Grating contrast under thin annular illumination

A grating of period p, measured on the wafer scale, is imaged by a lens of numerical aperture NA at wavelength λ. The source is a thin ring. This guide finds the image contrast twice: first by following individual source points, then by working with the coherence of the light in the image plane. Cover each answer and commit to a prediction before reading on.

1. Conventions and result

Pupil coordinates are direction components divided by NA, so the pupil is a disc of radius 1. The source ring has radius σ < 1, vanishing width and uniform brightness. Neighbouring diffraction orders are separated in the pupil by

g = λ/(p NA).

The mask lines run along y, and the mask has the real, even amplitude transmission

t(x) = Σ_m a_m exp(2πimx/p), with a₋ₘ = aₘ, a₀ > 0 and a₁ > 0.

Tilting the illumination shifts the orders in the pupil and leaves their amplitudes unchanged. The lens is in focus and free of aberrations: it transmits amplitude 1 inside the pupil and 0 outside. The field is scalar, and angle-dependent radiometric factors are set to 1. Intensities are normalised to 1 for a fully clear mask.

The conditions on the geometry are

σ² + g² > 1, and (1 + σ)/2 < g < 1 + σ.

Define

κ = (σ² + g² − 1)/(2σg), f = (2/π) arccos κ.

The result to be derived is

C = (I_max − I_min)/(I_max + I_min) = 2f a₀a₁/(a₀² + f a₁²).

Predict: does κ lie between 0 and 1?

Answer: yes. The first condition makes κ positive. The inequality κ < 1 is equivalent to (g − σ)² < 1. Since 2g > 1 + σ > 2σ, we have g > σ, so this reduces to g < 1 + σ, which is given. Hence 0 < f < 1.

2. First derivation: follow each source point

Step 1. Place the orders.

A source point at azimuth φ on the ring sends the zero order to s = (σ cos φ, σ sin φ). Order m lands at s + (mg, 0). Different source points are mutually incoherent, so the image is the average over φ of the intensities they produce separately.

Predict: which orders are certain to pass, and which are certain to be blocked?

Answer: the zero order has distance σ < 1 from the pupil centre, so it passes for every φ. For |m| ≥ 2, the triangle inequality gives a distance of at least |m|g − σ ≥ 2g − σ > 1. Those orders are blocked for every φ. The two first orders remain to be decided.

Step 2. Find the arcs that capture a first order.

The squared distance of order +1 from the pupil centre is

σ² + g² + 2σg cos φ.

It passes when this is at most 1, that is, when cos φ ≤ −κ. For order −1 the sign of the cosine term changes, and the condition becomes cos φ ≥ κ.

Predict: can one source point deliver both first orders to the wafer?

Answer: no. Because κ > 0, the conditions cos φ ≤ −κ and cos φ ≥ κ exclude each other. The ring has two separate arcs, one for each first order.

The arc for order −1 is centred on φ = 0 and extends from −arccos κ to +arccos κ. Its share of the full circle is

2 arccos κ/(2π) = (1/π) arccos κ.

The arc for order +1 is its mirror image and has the same share. Together they occupy the fraction f = (2/π) arccos κ.

Step 3. Write the intensity for each kind of source point.

Where order +1 passes, the image field is, up to a common phase factor, a₀ + a₁ exp(2πix/p). Its squared modulus is

a₀² + a₁² + 2a₀a₁ cos(2πx/p).

Where order −1 passes, the exponent changes sign and the intensity is the same. On the rest of the ring the zero order arrives alone and gives a₀².

Predict: when the arcs are averaged, which terms acquire the factor f?

Answer: the terms that contain a first order. The zero-order term has weight 1 because it arrives from the whole ring:

I(x) = f[a₀² + a₁² + 2a₀a₁ cos(2πx/p)] + (1 − f)a₀²
= a₀² + f a₁² + 2f a₀a₁ cos(2πx/p).

Step 4. Read off the contrast.

The cosine reaches +1 at x = 0 and −1 at x = p/2. Therefore

I_max − I_min = 4f a₀a₁,
I_max + I_min = 2(a₀² + f a₁²).

Their quotient is C = 2f a₀a₁/(a₀² + f a₁²), which completes the first derivation.

3. Second derivation: propagate coherence in the image plane

This route starts from the correlation between pairs of points. The capture fraction appears as an integral over Bessel functions, and no arc is measured on the source.

Step 1. Describe the source and the lens by functions of position.

Use dimensionless positions, equal to the wafer-scale position multiplied by 2πNA/λ. If ξ is the dimensionless x coordinate, then 2πx/p = gξ. By the van Cittert–Zernike theorem, the uniform thin ring gives two mask points with separation vector w the degree of coherence J₀(σ|w|).

The amplitude point spread function is

h(u) = J₁(|u|)/(2π|u|).

Its Fourier transform is given by Weber's discontinuous integral:

H(q) = ∫ h(u) exp(−iq·u) d²u = ∫₀^∞ J₁(t) J₀(|q|t) dt,

which equals 1 for |q| < 1 and 0 for |q| > 1. Oscillatory integrals over the plane are understood as limits of integrals with a factor exp(−ε²|u|²), as ε → 0.

Step 2. Separate the mask from the optics.

The image intensity is a double integral over mask points, weighted by their mutual coherence and by one point spread function each. Inserting the grating series gives

I = Σ_m Σ_n a_m a_n T_mn exp[i(m − n)gξ],

where, with h_m(u) = h(u) exp(−imgu_x),

T_mn = ∫∫ J₀(σ|u − v|) h_m(u) h_n*(v) d²u d²v.

It is useful to write such a double integral as ⟨A,B⟩, so that T_mn = ⟨h_m,h_n⟩. The kernel J₀(σ|u − v|) is the mean of exp[−iσn·(u − v)] over all unit vectors n in the plane. Hence ⟨A,A⟩ is a mean of squared moduli and cannot be negative. The Cauchy–Schwarz inequality therefore holds:

|⟨A,B⟩|² ≤ ⟨A,A⟩⟨B,B⟩.

Step 3. Reduce the diagonal elements to one integral.

Predict: what is the autocorrelation of h?

Answer: h itself. The Fourier transform of the autocorrelation is |H|², and |H|² = H because H takes the values 0 and 1 apart from the pupil edge, which has zero area.

Put w = u − v in T_mm. The integral over v gives h(w), and the integral over the direction of w gives 2πJ₀(mg|w|). Thus

T_mm = ∫₀^∞ J₁(t) J₀(σt) J₀(mgt) dt.

For m = 0, Weber's integral gives T₀₀ = 1, since σ < 1.

Step 4. Evaluate the integral with three Bessel functions.

Let G = |m|g with m ≠ 0. Neumann's addition theorem, averaged over the angle θ, states

J₀(σt) J₀(Gt) = (1/π) ∫₀^π J₀(bt) dθ, with b² = σ² + G² − 2σG cos θ.

Change the variable from θ to b. Since b db = σG sin θ dθ, this becomes

J₀(σt) J₀(Gt) = ∫ D(b) J₀(bt) db, from b = |G − σ| to b = G + σ,

D(b) = (2b/π)/√[4σ²G² − (σ² + G² − b²)²].

Predict: what happens when this is multiplied by J₁(t) and integrated over t?

Answer: Weber's integral replaces J₀(bt) by 1 for b < 1 and by 0 for b > 1. What remains is the integral of D(b) over the part of its range below 1.

For |m| ≥ 2 the lower limit satisfies |m|g − σ ≥ 2g − σ > 1, so T_mm = 0. Cauchy–Schwarz then makes every element with an index of magnitude 2 or more vanish.

For m = ±1 the lower limit is g − σ, which is below 1. The upper limit exceeds 1 because (g + σ)² > g² + σ² > 1. An antiderivative of D is

(1/π) arccos[(σ² + g² − b²)/(2σg)].

At b = g − σ the argument is 1 and the antiderivative is 0. At b = 1 the argument is κ. Hence

T₁₁ = T₋₁₋₁ = (1/π) arccos κ = f/2.

Step 5. Find the interference between the zero order and a first order.

Predict: does T₁₀ equal T₁₁, or is it smaller?

Answer: they are equal. To prove it, let d = δ − h, where δ is the two-dimensional delta function. This filter represents whatever the lens removes. Its strength for the zero order is

⟨d,d⟩ = J₀(0) − 2∫ J₀(σ|u|) h(u) d²u + T₀₀ = 1 − 2 + 1 = 0.

By Cauchy–Schwarz, ⟨h₁,d⟩ = 0. Therefore ⟨h₁,h⟩ = ⟨h₁,δ⟩, or

T₁₀ = ∫ J₀(σ|u|) h(u) exp(−igu_x) d²u
= ∫₀^∞ J₁(t) J₀(σt) J₀(gt) dt = T₁₁ = f/2.

Reflection in x and exchange of the indices give the same value for T₀₁, T₋₁₀ and T₀₋₁.

Step 6. Check for a second harmonic.

The two first orders would interfere with half the grating period. Using the mean over n for the kernel,

T₁₋₁ = mean of H(σn + ge) H(σn − ge),

where e is the unit vector along x. The parallelogram law gives

|σn + ge|² + |σn − ge|² = 2(σ² + g²) > 2.

Predict: what does this imply for the product?

Answer: at least one of the two lengths exceeds 1, so at least one factor H is 0. Thus T₁₋₁ = T₋₁₁ = 0.

Step 7. Assemble the image.

The constant part is a₀²T₀₀ + a₁²(T₁₁ + T₋₁₋₁) = a₀² + f a₁². The factor exp(igξ) comes from the index pairs (1,0) and (0,−1), with total coefficient f a₀a₁. The factor exp(−igξ) has the same coefficient. Therefore

I = a₀² + f a₁² + 2f a₀a₁ cos(gξ).

The maximum is a₀² + f a₁² + 2f a₀a₁ and the minimum is a₀² + f a₁² − 2f a₀a₁. Half their difference divided by half their sum is

C = 2f a₀a₁/(a₀² + f a₁²),

which completes the second derivation.

4. Put numbers into a model exposure

Take a model KrF exposure with an assumed wavelength of 248 nm, NA = 0.63, σ = 0.75 and p = 280 nm. The mask is a binary grating with equal lines and spaces, and a clear space is centred on x = 0. Integrating its transmission over one period gives a₀ = 1/2 and a₁ = 1/π.

Predict: is more or less than half of the ring useful for forming fringes?

Answer: the order spacing is g = 1.406, which satisfies all the geometric conditions. It gives κ = 0.7298. Each capturing arc spans 86.3° of the ring, and the two together make up the fraction f = 0.4792. This is less than half.

The contrast is C = 0.5109.

Predict: if every source point delivered one first order, would the contrast rise?

Answer: differentiate the result at fixed a₀ and a₁:

dC/df = 2a₀³a₁/(a₀² + f a₁²)².

This is positive, so contrast rises with f. Setting f = 1 for the same mask gives 0.9060. The difference from C is caused by the part of the ring that supplies the zero order alone: it adds a uniform background a₀² and no fringes.

Predict: what happens as the period is reduced at fixed λ, NA and σ?

Answer: g grows until it reaches 1 + σ. There κ = 1, the arcs shrink to points, and f and C tend to 0. The corresponding period is

p = λ/[NA(1 + σ)] = 224.9 nm.

At the other end, the condition 2g > 1 + σ requires p to be below twice this value, 449.9 nm. For this ring the condition σ² + g² > 1 is then met as well.

The contrast C and the capture fraction f both rise steeply from zero at the shortest period and flatten towards longer ones. They are plotted against p over the range between these two limits, for the same mask and with λ = 248 nm, NA = 0.63 and σ = 0.75 held fixed. The vertical line marks the period of the model exposure, 280 nm.

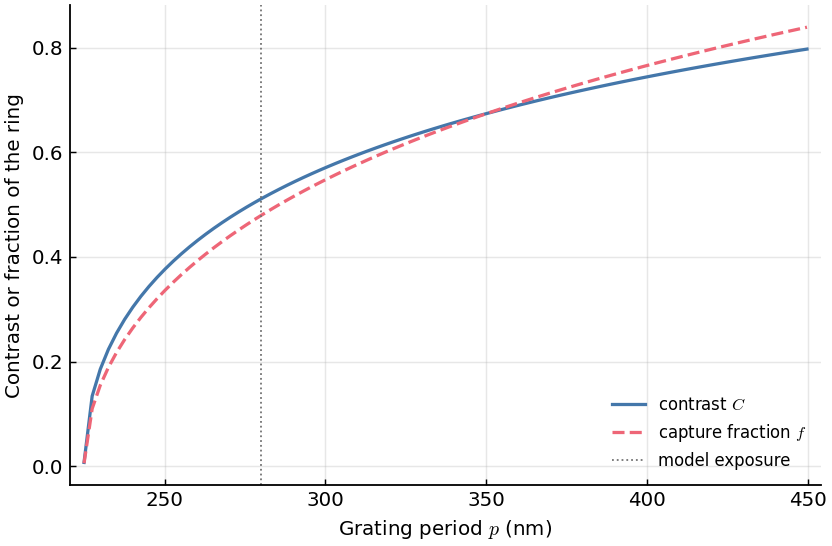

5. What each route assumes

Both routes use the conventions of section 1: a uniform thin ring, order amplitudes independent of the illumination angle, a scalar field, and a focused, aberration-free lens with a sharp circular pupil. Both also use the same three facts about the geometry:

• σ < 1 admits the zero order from the entire ring.
• 2g > 1 + σ excludes orders of magnitude 2 and above.
• σ² + g² > 1 prevents the two first orders from passing together.

The first route additionally assumes that the source can be divided into mutually incoherent points whose image intensities add. It then needs plane geometry to measure the arcs and the interference of two waves to form the image.

The second route assumes that the mask illumination is described by the van Cittert–Zernike theorem and that imaging is a convolution with h. It needs Weber's integral, Neumann's addition theorem and the Cauchy–Schwarz inequality, with the stated limiting meaning of the oscillatory integrals. The step |H|² = H uses the pupil's two transmission values, 0 and 1.

The quantity f thus has two equivalent readings. On the source it is the fraction of the ring that delivers a first order. In the image plane it is T₁₁ + T₋₁₋₁, the combined transmission of the two first orders averaged over the source.